# The Bale–Schmidt law: small-angle scattering from a fractal interface

The sample consists of two uniform phases, pore and solid, separated by a sharp interface. The pore phase fills a volume fraction $\phi$. Each phase has a scattering length density, its coherent scattering length per unit volume: $\rho_p$ in the pores and $\rho_s$ in the solid. The contrast is $\Delta\rho=\rho_s-\rho_p$.

The following premises and conventions hold throughout.

- The structure is statistically homogeneous and isotropic, and the sample is much larger than the range of its correlations.
- Scattering is elastic and single, so the first Born approximation applies.
- The scattering vector has magnitude $q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle.
- The intensity $I(q)$ is the coherent differential cross-section per unit sample volume, with the forward beam excluded. Its dimension is inverse length.
- Interface areas and layer volumes are also counted per unit sample volume.

## Problem 1. From the microstructure to the intensity

Pick a random point, and a second point at distance $r$ from it in a random direction. Let $P(r)$ be the probability that the first lies in a pore and the second in the solid. Express the normalised correlation function $\gamma(r)$ through $P(r)$, and the intensity through $\gamma(r)$.

**Solution.** Let $\chi(\mathbf x)$ equal 1 in the pores and 0 in the solid, so that its mean is $\phi$. The local scattering length density is $\rho_s-\Delta\rho\,\chi$, and its deviation from the mean is $-\Delta\rho\,(\chi-\phi)$. Since $\chi^2=\chi$, the variance of $\chi$ is $\phi(1-\phi)$. The correlation function is defined by

$$\langle[\chi(\mathbf x)-\phi][\chi(\mathbf x+\mathbf r)-\phi]\rangle=\phi(1-\phi)\,\gamma(r),$$

which makes $\gamma(0)=1$.

The first point lies in a pore with probability $\phi$. The second is then either in a pore or in the solid, so the probability that both lie in pores is $\phi-P(r)$. The left side of the definition is therefore $\phi-P-\phi^2$, and

$$1-\gamma(r)=\frac{P(r)}{\phi(1-\phi)}. \tag{1}$$

In the Born approximation the intensity is the three-dimensional Fourier transform of the autocorrelation of the density deviation. The average of $e^{i\mathbf q\cdot\mathbf r}$ over directions is $\sin(qr)/(qr)$, and the volume element is $4\pi r^2dr$. Hence

$$I(q)=(\Delta\rho)^2\phi(1-\phi)\,\frac{4\pi}{q}\int_0^\infty r\,\gamma(r)\sin(qr)\,dr. \tag{2}$$

Equations (1) and (2) reduce the scattering problem to a geometric one: finding how often a segment of length $r$ has its ends in different phases.

## Problem 2. A smooth interface

The interface is smooth and has area $S$ per unit volume. Find $P(r)$ to first order in $r$.

**Solution.** To first order in $r$ the interface can be replaced by its tangent plane. Take a pore point at distance $z$ from that plane and draw a sphere of radius $r$ around it. The second point lies anywhere on this sphere with equal probability.

For $z>r$ the whole sphere lies in the pore. For $z<r$ a cap of height $r-z$ lies in the solid. The cap has area $2\pi r(r-z)$, which is a fraction $\tfrac12(1-z/r)$ of the sphere. The pore points between $z$ and $z+dz$ fill a volume fraction $S\,dz$, so

$$P(r)=\int_0^r\frac12\left(1-\frac zr\right)S\,dz=\frac{Sr}{4}. \tag{3}$$

This result is a product of two factors. The first, $Sr$, is the volume of the layer of thickness $r$ on the pore side of the interface. The second, $1/4$, is the mean fraction of the sphere that lies in the solid, averaged over that layer.

## Problem 3. A fractal interface

An interface has surface fractal dimension $D_s$ if the number of cubes of edge $r$ needed to cover it grows as $r^{-D_s}$ when $r$ decreases. Each cube has volume $r^3$, so the covering has a volume proportional to $r^{3-D_s}$. Accordingly, let the pore volume within distance $r$ of the interface be

$$v(r)=A\,r^{3-D_s}$$

at small $r$, with a constant $A$. Let the interface also be statistically self-similar, in this sense: for spheres of radius $r$ centred in that layer, the mean fraction $f>0$ of the sphere's surface lying in the solid does not depend on $r$.

(a) Find $P(r)$ and $\gamma(r)$ at small $r$.

(b) Evaluate $f$ for the model in which each pore point sees a flat wall at its own distance from the interface.

**Solution.** (a) A pore point farther than $r$ from the interface has its whole sphere in the pore and contributes nothing to $P$. The remaining pore points fill the volume $v(r)$ and contribute the fraction $f$ on average. Thus $P=f\,v(r)$. Define the amplitude

$$N_0=4fA,$$

which has the dimension of length to the power $D_s-3$. Then

$$P(r)=\frac{N_0}{4}\,r^{3-D_s}, \tag{4}$$

and Eq. (1) gives

$$\gamma(r)\simeq1-\frac{N_0}{4\phi(1-\phi)}\,r^{3-D_s}\qquad(r\to0). \tag{5}$$

The factor 4 in the definition of $N_0$ is a convention. It makes Eq. (4) coincide with Eq. (3) for a smooth interface, where $D_s=2$, $f=1/4$ and $N_0=A=S$. The layer is counted on one side of the interface; counting both sides of a smooth interface would give twice the volume $Sr$.

(b) The pore points between $z$ and $z+dz$ now fill the volume $dv=(3-D_s)A\,z^{2-D_s}dz$. Weighting the cap fraction of Problem 2 with this volume gives

$$f=\frac{1}{v(r)}\int_{z=0}^{r}\frac12\left(1-\frac zr\right)dv=\frac12\left(1-\frac{3-D_s}{4-D_s}\right)=\frac{1}{2(4-D_s)}.$$

In this model $N_0=\frac{2}{4-D_s}\,A$. The amplitude $N_0$ thus equals the layer amplitude $A$ when $f=1/4$, and converting one into the other otherwise requires a value of $f$. The remaining problems use $N_0$ as defined by Eq. (4) and need no such value.

## Problem 4. The allowed dimensions

The interface itself occupies no volume. Show that Eq. (4) requires $2\le D_s<3$.

**Solution.** Since the interface has no volume, the layer volume $v(r)$ must tend to zero with $r$. The exponent $3-D_s$ is therefore positive, and $D_s<3$.

For the lower bound, note that the two ends of a segment of length $r$ lie in different phases with probability $2P(r)$, because either end can be the one in the pore. Take three points on a line with spacing $r$. If the outer two lie in different phases, at least one of the two neighbouring pairs does too. The probability of a union of events is at most the sum of their probabilities, so

$$2P(2r)\le2P(r)+2P(r).$$

Inserting Eq. (4) gives $2^{3-D_s}\le2$, that is, $D_s\ge2$. Together,

$$2\le D_s<3. \tag{6}$$

## Problem 5. The scattering law

Let $\gamma(r)$ be smooth for $r>0$ and decay rapidly at large $r$, together with its derivatives. Let it have an expansion in powers of $r$ at the origin that begins as in Eq. (5) and can be differentiated term by term. Find the leading term of $I(q)$ at large $q$.

**Solution.** Under these conditions Erdélyi's theorem on Fourier integrals applies. It states that the large-$q$ expansion of the integral in Eq. (2) follows from the small-$r$ expansion of $r\gamma(r)$, term by term. Each power is integrated with a damping factor $e^{-\varepsilon r}$, and $\varepsilon$ is then sent to zero.

The integral needed follows from Euler's integral for the gamma function $\Gamma$. For $s>0$,

$$\int_0^\infty r^{s-1}e^{-\varepsilon r}\sin(qr)\,dr=\operatorname{Im}\frac{\Gamma(s)}{(\varepsilon-iq)^s}=\frac{\Gamma(s)\sin[s\arctan(q/\varepsilon)]}{(\varepsilon^2+q^2)^{s/2}}.$$

As $\varepsilon\to0$ the arctangent tends to $\pi/2$, and the integral tends to

$$\Gamma(s)\sin\left(\frac{\pi s}{2}\right)q^{-s}. \tag{7}$$

By Eq. (5), the function to be transformed begins as

$$\phi(1-\phi)\,r\gamma(r)\simeq\phi(1-\phi)\,r-\frac{N_0}{4}\,r^{4-D_s}.$$

The first term has $s=2$ and contributes nothing, because $\sin\pi=0$. The second has $s=5-D_s$. Any higher power of $r$ has a larger $s$ and falls faster with $q$. The leading term is therefore

$$I(q)\simeq(\Delta\rho)^2\,\frac{4\pi}{q}\left(-\frac{N_0}{4}\right)\Gamma(5-D_s)\sin\left[\frac{\pi(5-D_s)}{2}\right]q^{-(5-D_s)}.$$

The angle $\pi(5-D_s)/2$ equals $2\pi-\pi(D_s-1)/2$, so its sine is $-\sin[\pi(D_s-1)/2]$. The two minus signs cancel, which gives the **Bale–Schmidt law**:

$$\boxed{I(q)\simeq\pi N_0(\Delta\rho)^2\,\Gamma(5-D_s)\sin\left[\frac{\pi(D_s-1)}{2}\right]q^{-(6-D_s)}} \tag{8}$$

The pore fraction has dropped out. At a given contrast, the tail of the scattering curve is fixed by the two interface parameters $N_0$ and $D_s$.

## Problem 6. The Porod limit and the range of slopes

Write Eq. (8) as $I=g\,N_0(\Delta\rho)^2q^{-m}$, with

$$g=\pi\,\Gamma(5-D_s)\sin\left[\frac{\pi(D_s-1)}{2}\right],\qquad m=6-D_s.$$

Find the range of $m$, and examine both ends of the range of $D_s$.

**Solution.** Equation (6) gives

$$3<m\le4.$$

On logarithmic axes the tail is a straight line of slope $-m$. Over the range of Eq. (6) the angle $\pi(D_s-1)/2$ runs from $\pi/2$ up to, but not including, $\pi$. The sine is positive there, so the intensity is positive. A tail with $m\le3$ or $m>4$ is incompatible with the premises of Problems 3 to 5.

At $D_s=2$ we have $\Gamma(3)=2$, $\sin(\pi/2)=1$ and, for a smooth interface, $N_0=S$. Equation (8) becomes the **Porod law**,

$$I(q)\simeq\frac{2\pi(\Delta\rho)^2S}{q^4}. \tag{9}$$

As $D_s\to3$, the gamma function tends to $\Gamma(2)=1$ and the sine behaves as $\pi(3-D_s)/2$. Hence $g\simeq\pi^2(3-D_s)/2$. At fixed $N_0$, the amplitude of the tail vanishes as its exponent approaches 3.

| $D_s$ | $m$ | $g$ |
|---|---|---|
| 2.00 | 4.00 | 6.28 |
| 2.25 | 3.75 | 4.67 |
| 2.50 | 3.50 | 2.95 |
| 2.75 | 3.25 | 1.36 |

## Problem 7. The window in which the power law holds

To give the roughness an outer scale $\xi$, take the model correlation function

$$\gamma(r)=\frac{1}{\Gamma(\nu)}\int_0^\infty t^{\nu-1}e^{-t}\exp\left(-\frac{r^2}{4t\xi^2}\right)dt,\qquad\nu=\frac{3-D_s}{2}.$$

It is a weighted sum of Gaussians with $\gamma(0)=1$, and Eq. (6) gives $0<\nu\le1/2$.

(a) Show that it has the form of Eq. (5), and find $N_0$.

(b) Find $I(q)$ at all $q$ and compare its tail with Eq. (8).

(c) Add an inner scale by blurring the scattering length density with a normalised Gaussian of standard deviation $a$ along each axis. Find the ratio of the resulting intensity to Eq. (8).

**Solution.** (a) Put $b=r^2/(4\xi^2)$ and substitute $u=b/t$:

$$1-\gamma=\frac{b^\nu}{\Gamma(\nu)}\int_0^\infty u^{-\nu-1}e^{-b/u}\,(1-e^{-u})\,du.$$

As $b\to0$ the factor $e^{-b/u}$ tends to 1. One integration by parts then gives $\Gamma(1-\nu)/\nu$ for the integral. With $\nu\Gamma(\nu)=\Gamma(1+\nu)$,

$$1-\gamma\simeq\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\left(\frac{r}{2\xi}\right)^{2\nu}.$$

Since $2\nu=3-D_s$, this is Eq. (5) with

$$N_0=4\phi(1-\phi)\,\frac{\Gamma(1-\nu)}{\Gamma(1+\nu)}\,(2\xi)^{-2\nu}. \tag{10}$$

(b) The three-dimensional Fourier transform of $\exp[-r^2/(4t\xi^2)]$ is $(4\pi t\xi^2)^{3/2}\exp(-tq^2\xi^2)$. The remaining integral over $t$ is Euler's integral, and $\nu+3/2=m/2$, so

$$I(q)=8\pi^{3/2}(\Delta\rho)^2\phi(1-\phi)\,\frac{\Gamma(\nu+3/2)}{\Gamma(\nu)}\,\frac{\xi^3}{(1+q^2\xi^2)^{m/2}}. \tag{11}$$

For $q\xi\gg1$ the last factor becomes $\xi^{-2\nu}q^{-m}$. Eliminating $\phi(1-\phi)\xi^{-2\nu}$ with Eq. (10) leaves $N_0(\Delta\rho)^2q^{-m}$ multiplied by

$$2\pi^{3/2}\,2^{2\nu}\,\frac{\Gamma(\nu+1)\Gamma(\nu+3/2)}{\Gamma(\nu)\Gamma(1-\nu)}=\pi\,\Gamma(2\nu+2)\sin(\pi\nu).$$

This step uses the duplication formula $\Gamma(\nu+1)\Gamma(\nu+3/2)=2^{-2\nu-1}\sqrt\pi\,\Gamma(2\nu+2)$ and the reflection formula $\Gamma(\nu)\Gamma(1-\nu)=\pi/\sin(\pi\nu)$. Now $2\nu+2=5-D_s$ and $\sin(\pi\nu)=\sin[\pi(D_s-1)/2]$, so the factor equals $g$. The model reproduces Eq. (8) without the damping factor of Problem 5.

(c) Blurring is a convolution. By the convolution theorem it multiplies the scattering amplitude by $e^{-q^2a^2/2}$ and the intensity by $e^{-q^2a^2}$. The ratio of the blurred intensity to Eq. (8) is therefore

$$W(q)=\left(1+\frac{1}{q^2\xi^2}\right)^{-m/2}e^{-q^2a^2}. \tag{12}$$

Both factors are below 1, and both approach 1 in the window $1/\xi\ll q\ll1/a$.

## Problem 8. A model of hydrated cement paste

Represent hydrated cement paste by one uniform solid and a pore space filled with water, with a fractal interface between them. The material parameters below are assumed and the readings are made up for the exercise, so the results describe this model.

| Assumed parameter | Value |
|---|---|
| Pore fraction $\phi$ | 0.3 |
| Neutron scattering length density of the solid | 2.5 × 10¹⁰ cm⁻² |
| Neutron scattering length density of the pore water | -5 × 10⁹ cm⁻² |
| Blur width $a$ | 0.3 nm |

The neutron readings are $I_1$ = 4400 cm⁻¹ at $q_1$ = 0.05 nm⁻¹ and $I_2$ = 30 cm⁻¹ at $q_2$ = 0.2 nm⁻¹. Each intensity has an independent relative standard uncertainty $\sigma$ of 3 %.

(a) Find $D_s$ and its uncertainty.

(b) Find $N_0$.

(c) Find $\xi$ in the model of Problem 7, and check that the readings lie in the power-law window.

**Solution.** (a) In the ratio of the two readings the amplitude of Eq. (8) cancels:

$$m=\frac{\ln(I_1/I_2)}{\ln(q_2/q_1)}.$$

This gives $m$ = 3.60, which lies between 3 and 4, and $D_s=6-m$ = 2.40. To first order, each logarithm of an intensity has the uncertainty $\sigma$. The two add in quadrature, so the uncertainty of $D_s$ is $\sqrt2\,\sigma/\ln(q_2/q_1)$ = 0.031.

(b) The contrast is $\Delta\rho$ = 3.0 × 10¹⁰ cm⁻², and the dimension just found gives $g$ = 3.62. Because $N_0$ carries a fractional power of length, we express it through a reference length $r_0$ = 1 nm. Solving Eq. (8) at the second reading gives the pure number

$$N_0\,r_0^{\,3-D_s}=\frac{I_2\,(q_2r_0)^m}{g\,(\Delta\rho)^2\,r_0^3},$$

whose value is 0.0281. The dimension came from a ratio of intensities, whereas the amplitude needs the absolute intensity and the contrast.

(c) Here $\nu$ = 0.299. Solving Eq. (10) for the outer scale gives

$$\xi=\frac12\left[\frac{4\phi(1-\phi)\,\Gamma(1-\nu)}{N_0\,\Gamma(1+\nu)}\right]^{1/(2\nu)},$$

so $\xi$ = 270 nm. The two ends of the measured range then have $q_1\xi$ = 14 and $q_2a$ = 0.060. Equation (12) gives $W(q_1)$ = 0.990 and $W(q_2)$ = 0.996.

Dividing each reading by its $W$ and repeating part (a) lowers $D_s$ by 0.004. This shift is smaller than the uncertainty of 0.031, so the use of Eq. (8) is consistent with the model's two cutoffs.

The scattering vector $q$ runs across both cutoffs in the figure, which compares Eq. (8) with the model intensity, Eq. (11) multiplied by $e^{-q^2a^2}$, for the neutron contrast of the paste and $D_s$ = 2.40, $\xi$ = 270 nm and $a$ = 0.3 nm. Well inside the window between $1/\xi$ and $1/a$, where the two readings lie, the model follows the straight line of slope $-m$. It levels off below $1/\xi$ and drops beneath the power law as $q$ approaches and passes $1/a$.

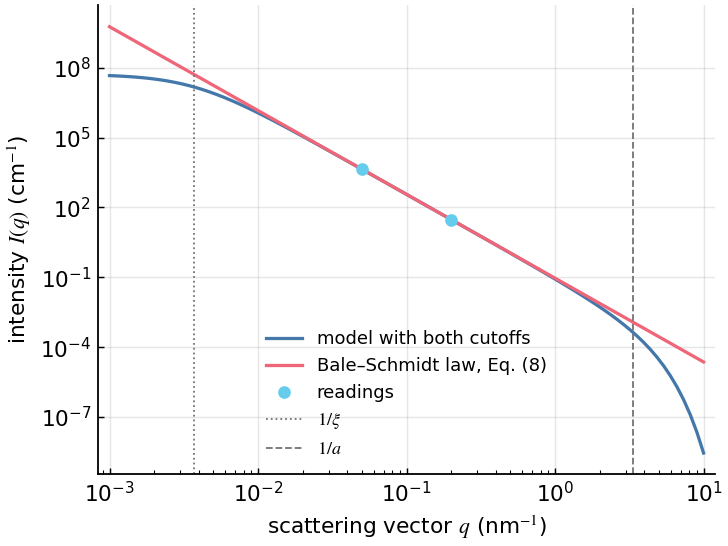

## Problem 9. Surface area and contrast of the model paste

(a) Define the area at resolution $\ell$ as the area a smooth interface would need to give the same $P(\ell)$. Evaluate it at $\ell=1/q_1$ and $\ell=1/q_2$. Compare it with the areas obtained by inserting the readings into the Porod law.

(b) Replace the pore water by heavy water with an assumed scattering length density of 6.5 × 10¹⁰ cm⁻², leaving the solid and the geometry unchanged. Predict the intensity at $q_2$. Find the mixture of the two liquids that removes the contrast, taking their volumes as additive.

(c) Predict the X-ray intensity at $q_2$, treating all electrons as free Thomson scatterers. Assume a solid of density 2.6 g/cm³ with one electron per 2 amu, and pore water of density 1 g/cm³. A water molecule has 10 electrons and a mass of 18 amu.

**Solution.** (a) Equating Eqs. (3) and (4) at $r=\ell$ gives

$$S(\ell)=\frac{4P(\ell)}{\ell}=N_0\,\ell^{\,2-D_s}.$$

For $D_s>2$ this area grows as the resolution becomes finer. Solving the Porod law, Eq. (9), for the area and inserting Eq. (8) gives instead the apparent value

$$S_P(q)=\frac{q^4I(q)}{2\pi(\Delta\rho)^2}=\frac{g}{2\pi}\,S(1/q).$$

| Reading | $\ell=1/q$ (nm) | $S(\ell)$ (m²/cm³) | $S_P$ (m²/cm³) |
|---|---|---|---|
| $(q_1,I_1)$ | 20 | 8.44 | 4.86 |
| $(q_2,I_2)$ | 5 | 14.7 | 8.49 |

Both areas rise by the factor $(q_2/q_1)^{D_s-2}$ = 1.75 from the first reading to the second. A specific surface area of the model paste therefore has to be quoted with the resolution and the definition to which it belongs.

(b) The contrast becomes −4.0 × 10¹⁰ cm⁻². Equation (8) contains its square, so the change of sign has no effect, and the intensity at $q_2$ becomes 53.3 cm⁻¹.

Let $\rho_l$ and $\rho_h$ be the scattering length densities of light and heavy water. A mixture with a volume fraction $y$ of heavy water has $\rho_p=(1-y)\rho_l+y\rho_h$. The contrast vanishes at

$$y=\frac{\rho_s-\rho_l}{\rho_h-\rho_l},$$

which is 0.429 for the assumed values.

(c) For Thomson scattering, the scattering length density is the electron number density times the classical electron radius, 2.82 × 10⁻¹⁵ m. The solid then has 2.21 × 10¹¹ cm⁻² and the pore water 9.43 × 10¹⁰ cm⁻². The squared contrast is 17.7 times that of the neutron measurement in Problem 8, so the X-ray intensity at $q_2$ is 530 cm⁻¹.

In Eq. (8) the radiation and the pore liquid enter through $(\Delta\rho)^2$, while $N_0$ and $D_s$ belong to the geometry. On logarithmic axes the light-water, heavy-water and X-ray curves of the model paste are therefore parallel, and each gives the same surface fractal dimension, $D_s$ = 2.40.